# Notes: rotating two filled orbitals in a triple quantum dot

**Aim.** I want a model in which the unitary freedom of the occupied Hartree-Fock orbitals can be followed in closed form. Two doubly occupied spatial orbitals are needed for a rotation between different orbitals. One empty orbital is needed as well, because without it every choice of occupied orbitals spans the same full space and stationarity is no condition. That makes three sites and four electrons. I take three gate-defined quantum dots in a row in a semiconductor layer, with one orbital per dot.

## General statement

Let $\chi_1,\dots,\chi_N$ be orthonormal spin orbitals, and let $\Psi=(N!)^{-1/2}\det[\chi_j(x_i)]$. I mix the occupied orbitals by a unitary matrix with the convention

$$\chi'_j=\sum_i \chi_i U_{ij},\qquad UU^\dagger=1 .$$

**Determinant.** The matrix with entries $\chi'_j(x_i)$ is the old matrix times $U$. The product rule for determinants gives $\Psi'=\Psi\,\det U$, and $|\det U|=1$. The state acquires a phase, and all its expectation values stay the same.

**Coulomb and exchange sums.** The density matrix is

$$\gamma(x,x')=\sum_j\chi_j(x)\chi_j^*(x').$$

In the new orbitals it becomes $\sum_{ik}\chi_i(x)(UU^\dagger)_{ik}\chi_k^*(x')$, which is the same function. With an interaction $g(x,x')$,

$$\sum_j J_j\,\varphi(x)=\int\! g(x,x')\,\gamma(x',x')\,dx'\;\varphi(x),$$

$$\sum_j K_j\,\varphi(x)=\int\! g(x,x')\,\gamma(x,x')\,\varphi(x')\,dx' .$$

Each sum depends on the orbitals through $\gamma$ alone, so each is invariant separately. Hence $f=h+\sum_j(J_j-K_j)$ is invariant too.

**Multipliers.** Stationarity of the energy under orthonormality gives

$$f\chi_j=\sum_i\chi_i\,\varepsilon_{ij},\qquad \varepsilon_{ij}=\langle\chi_i|f|\chi_j\rangle .$$

I write this as $f\chi=\chi\varepsilon$ with $\chi$ a row of orbitals. Then $f\chi'=\chi\varepsilon U=\chi'\,U^\dagger\varepsilon U$, so

$$\varepsilon'=U^\dagger\varepsilon\,U .$$

Since $f$ is Hermitian, $\varepsilon$ is Hermitian, and some $U$ makes it diagonal. The orbitals of that choice are the canonical ones, and they obey $f\chi_i=\varepsilon_i\chi_i$. The trace of $\varepsilon$ is the same in all choices. The single diagonal elements in general are not.

**Closed shell.** If each spatial orbital holds both spins and both spins are rotated by the same $u$, then $U$ consists of two blocks $u$ and $\det U=(\det u)^2$. From here on $J_j$, $K_j$ and $\varepsilon$ belong to spatial orbitals, and $f=h+2\sum_jJ_j-\sum_jK_j$.

## The three-dot model

The dots are L, C and R, with orthonormal dot orbitals. I set the site energies of L and R to zero and call that of C $e_C$. Hopping $-t$ connects L with C and C with R. The interaction integrals are $(ij|kl)=\delta_{ij}\delta_{kl}\Gamma_{ik}$, where $\Gamma$ equals $U_0$ on one dot, $V$ between neighbours and $W$ between L and R.

My assumed parameters are $U_0=$ 3 meV, $V=$ 1.2 meV, $W=$ 0.6 meV and $t=$ 0.3 meV. All energies below are results of this model.

For real orbitals with coefficients $c_{ia}$ the occupied projector is $P_{ij}=\sum_a c_{ia}c_{ja}$. The closed-shell energy is

$$E=2\sum_{ij}h_{ij}P_{ij}+\sum_{ij}\Gamma_{ij}\left(2P_{ii}P_{jj}-P_{ij}^2\right),$$

and its variation is $dE=2\,\mathrm{Tr}(f\,dP)$ with

$$f_{ij}=h_{ij}+2\delta_{ij}\sum_k\Gamma_{ik}P_{kk}-\Gamma_{ij}P_{ij}.$$

### Choosing the gate voltage so that the field closes

In the order (L, C, R) I try the occupied pair

$$s=\frac{(1,2,1)}{\sqrt6},\qquad o=\frac{(1,0,-1)}{\sqrt2},$$

which leaves $v=(1,-1,1)/\sqrt3$ empty. The pair is stationary if $f$ does not couple it to $v$. Mirror symmetry exchanges L and R. It makes $\langle v|f|o\rangle$ vanish, since $v$ is even and $o$ is odd. The condition on $s$ remains.

To find it, I keep $o$ filled and let the even occupied orbital be

$$c(\beta)=\left(\tfrac{\sin\beta}{\sqrt2},\ \cos\beta,\ \tfrac{\sin\beta}{\sqrt2}\right).$$

This is $s$ at $\beta_0$ with $\sin\beta_0=1/\sqrt3$ and $\cos\beta_0=\sqrt{2/3}$, and there $dc/d\beta=v$. So $dP/d\beta=sv^T+vs^T$, and $dE/d\beta=4\langle v|f|s\rangle$. Inserting the matrix elements,

$$\left.\frac{dE}{d\beta}\right|_{\beta_0}=-\frac{4\sqrt2}{3}\left[e_C+t+\frac53(V-W)\right].$$

I therefore tune the middle dot to

$$e_C=-t-\tfrac53(V-W),$$

which is −1.30 meV. A numerical minimisation of $E$ over $0\le\beta\le\pi/2$ at this setting returns $\cos^2\beta=$ 0.667, in agreement with $\cos^2\beta_0$.

### The self-consistent field

The projector is $P=1-vv^T$:

$$P=\frac13\begin{pmatrix}2&1&-1\\1&2&1\\-1&1&2\end{pmatrix}.$$

The elements of $f$ follow:

- $f_{LL}=f_{RR}=\frac23U_0+\frac43(V+W)$
- $f_{CC}=e_C+\frac23U_0+\frac83V$
- $f_{LC}=f_{CR}=-t-\frac13V$
- $f_{LR}=\frac13W$

Acting with $f$ on the three vectors gives their eigenvalues:

$$\varepsilon_s=\tfrac23U_0+\tfrac53W+2\left(\tfrac13V-t\right),$$

$$\varepsilon_o=\tfrac23U_0+\tfrac43V+W,$$

$$\varepsilon_v=\tfrac23U_0+\tfrac53V+\tfrac53W+t.$$

In numbers these are 3.20, 4.20 and 5.30 meV. The two filled levels lie below the empty one. So $s$ and $o$ are the canonical occupied orbitals. Their splitting is

$$\Delta=\varepsilon_o-\varepsilon_s=2\left[t+\tfrac13(V-W)\right],$$

here 1.00 meV, and their mean is $\bar\varepsilon=(\varepsilon_s+\varepsilon_o)/2=$ 3.70 meV.

## Rotation by an angle

Now I turn the filled pair by $\theta$:

$$\chi'_1=\cos\theta\,s+\sin\theta\,o,\qquad \chi'_2=-\sin\theta\,s+\cos\theta\,o .$$

In the convention $\chi'=\chi u$ this means

$$u=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix},\qquad \det u=1 .$$

### The determinant

For one spin species, the amplitude for finding the two electrons on dots $i$ and $j$ is the minor $c_{i1}c_{j2}-c_{i2}c_{j1}$. For the pairs LC, LR and CR, I get $-1/\sqrt3$ in all three cases, at any $\theta$. Each pair of dots is thus occupied with probability $\frac13$.

To see a phase I multiply $\chi'_1$ by $e^{i\alpha}$. All three minors pick up $e^{i\alpha}$, which is the determinant of the combined matrix. With both spins treated alike, the four-electron state picks up $e^{2i\alpha}$. The projector $P$ does not notice either operation.

### The operators

One orbital's Coulomb operator does notice the rotation. For $\chi'_1$ the difference between its values on the outer dots is

$$(J_1)_{LL}-(J_1)_{RR}=\frac{U_0-W}{\sqrt3}\,\sin2\theta .$$

For $\chi'_2$ the difference has the opposite sign. The sum has no trace of the angle:

$$J_1+J_2=\frac23\,(U_0+V)\begin{pmatrix}1&0&0\\0&1&0\\0&0&1\end{pmatrix}+\frac23\,\mathrm{diag}\left(W,\ V,\ W\right).$$

The exchange sum is likewise free of $\theta$:

$$K_1+K_2=\frac13\begin{pmatrix}2U_0&V&-W\\V&2U_0&V\\-W&V&2U_0\end{pmatrix}.$$

The two sums are constant one by one, and no cancellation between Coulomb and exchange terms is involved.

### The multiplier matrix

From $\varepsilon'=u^T\varepsilon u$ with $\varepsilon=\mathrm{diag}(\varepsilon_s,\varepsilon_o)$:

$$\varepsilon'_{11}=\bar\varepsilon-\frac\Delta2\cos2\theta,\qquad
\varepsilon'_{22}=\bar\varepsilon+\frac\Delta2\cos2\theta,$$

$$\varepsilon'_{12}=\varepsilon'_{21}=\frac\Delta2\sin2\theta .$$

Energies in meV:

| $\theta$ | $\varepsilon'_{11}$ | $\varepsilon'_{22}$ | $\varepsilon'_{12}$ | $\mathrm{Tr}\,\varepsilon'$ | $(J_1)_{LL}-(J_1)_{RR}$ |
|---|---|---|---|---|---|
| 0 | 3.20 | 4.20 | 0 | 7.40 | 0 |
| $\pi/6$ | 3.45 | 3.95 | 0.433 | 7.40 | 1.20 |
| $\pi/4$ | 3.70 | 3.70 | 0.500 | 7.40 | 1.39 |
| $\pi/2$ | 4.20 | 3.20 | 0 | 7.40 | 0 |

At $\theta=\pi/2$ the orbitals have exchanged their places, up to a sign. They are canonical again.

At $\theta=\pi/4$ the first orbital has weights $\frac13+\frac{\sqrt3}{6}$, $\frac13$ and $\frac13-\frac{\sqrt3}{6}$ on L, C and R, that is 0.622, 0.333 and 0.0447. The second orbital is its mirror image, up to a sign. The two diagonal elements are then equal, but the orbitals are no degenerate eigenvectors, because

$$f\chi'_1=\bar\varepsilon\,\chi'_1+\frac\Delta2\,\chi'_2 .$$

Leaving out the second term would turn a correct equation into a wrong one.

### Going back to canonical orbitals

Suppose I am handed the row for $\pi/6$ and do not know the angle. For $\Delta>0$ and $|\theta|<\pi/4$,

$$\tan2\theta=\frac{2\varepsilon'_{12}}{\varepsilon'_{22}-\varepsilon'_{11}} .$$

The row gives $\theta/\pi=$ 0.167, that is $\theta=\pi/6$. Turning back by this angle restores $s$ and $o$. The eigenvalues of the same matrix $\varepsilon'$ are 3.20 and 4.20 meV, the canonical energies.

There is another way to state the canonical condition. Differentiation gives

$$\frac{d\varepsilon'_{11}}{d\theta}=\Delta\sin2\theta=2\varepsilon'_{12}.$$

The off-diagonal element vanishes where the diagonal element is stationary. The canonical values are therefore the extremes of $\varepsilon'_{11}$ over the angle.

The vanishing of the off-diagonal element where the diagonal elements are stationary shows when I plot $\varepsilon'_{11}$, $\varepsilon'_{22}$ and $\varepsilon'_{12}$ against $\theta/\pi$, with $U_0=$ 3 meV, $V=$ 1.2 meV, $W=$ 0.6 meV and $t=$ 0.3 meV held fixed. At $\theta=0$, $\pi/2$ and $\pi$ the diagonal elements are at their extremes and $\varepsilon'_{12}$ is zero. Where the two diagonal curves cross, $\varepsilon'_{12}$ has its largest magnitude, 0.500 meV.

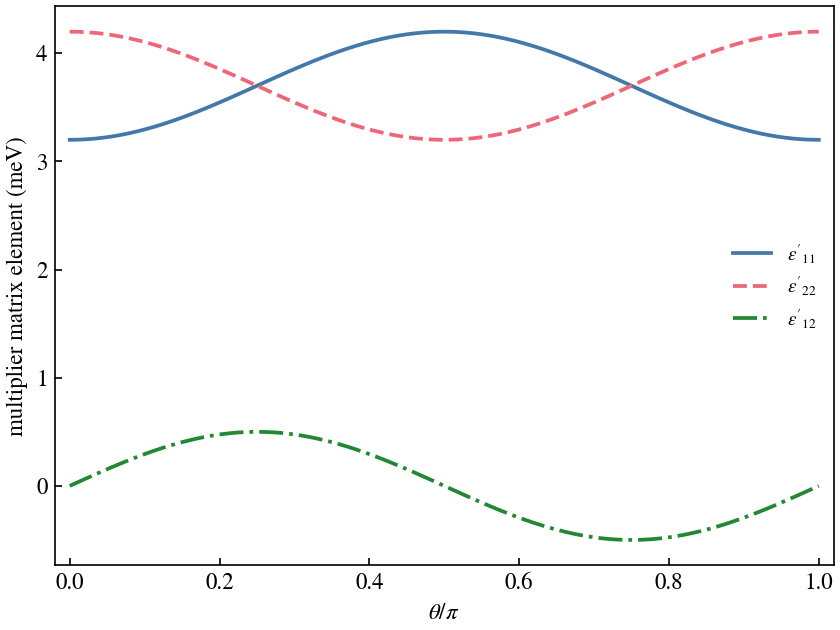

## What the total energy sees

Using $f$, the closed-shell energy can be written as

$$E=\mathrm{Tr}\,\varepsilon+\sum_a h_{aa},$$

with the sum over the filled spatial orbitals. Both terms are traces over the occupied space, so $E$ does not depend on $\theta$. In the model,

$$E=\tfrac43U_0+\tfrac89V-\tfrac29W+4(W-t),$$

which is 6.13 meV at every angle.

As a control I mix a filled orbital with the empty one. Keeping $o$ filled and replacing $s$ by $\cos\phi\,s+\sin\phi\,v$ moves $\beta$ from $\beta_0$ to $\beta_0+\phi$. At $\phi=\pi/6$ the energy is 7.16 meV, higher by 1.03 meV. This rotation changes $P$, and the invariance does not cover it.

The diagonal elements do have a meaning at each angle. If I remove one electron from $\chi'_1$ and keep all orbitals frozen, the energy changes from $E$ to $E_3$, with

$$E-E_3=h_{11}+J_{11}+J_{12}+(J_{12}-K_{12})=\varepsilon'_{11},$$

where $J_{ab}$ and $K_{ab}$ are the Coulomb and exchange integrals of the rotated orbitals. The last step uses $K_{11}=J_{11}$. The frozen removal energy $E_3-E=-\varepsilon'_{11}$ thus depends on which orbital I empty, although the four-electron state I start from is the same. The three-electron states left behind are different states.

## Model against general statement

| General statement | Three dots, four electrons |
|---|---|
| $\Psi'=\Psi\det U$ | minors fixed under $\theta$; factor $e^{2i\alpha}$ with the added phase |
| $\sum J_j$ invariant | $J_1+J_2$ free of $\theta$, $J_1$ alone is not |
| $\sum K_j$ invariant | $K_1+K_2$ free of $\theta$ |
| $\varepsilon'=U^\dagger\varepsilon U$ | entries vary as $\cos2\theta$ and $\sin2\theta$ |
| $f\chi_i=\varepsilon_i\chi_i$ after diagonalisation | $s$ and $o$ |
| $\mathrm{Tr}\,\varepsilon$ invariant | $\varepsilon_s+\varepsilon_o$ at every $\theta$ |

The canonical pair is fixed up to phases and order because $\Delta\neq0$. If $\Delta$ were zero, $\varepsilon$ would be a multiple of the unit matrix, and every rotated pair would be canonical. The same holds in general: a unitary mixing inside a set of equal $\varepsilon_i$ leaves $\varepsilon$ diagonal, so diagonalisation fixes the eigenspaces and leaves the orbitals inside each of them free.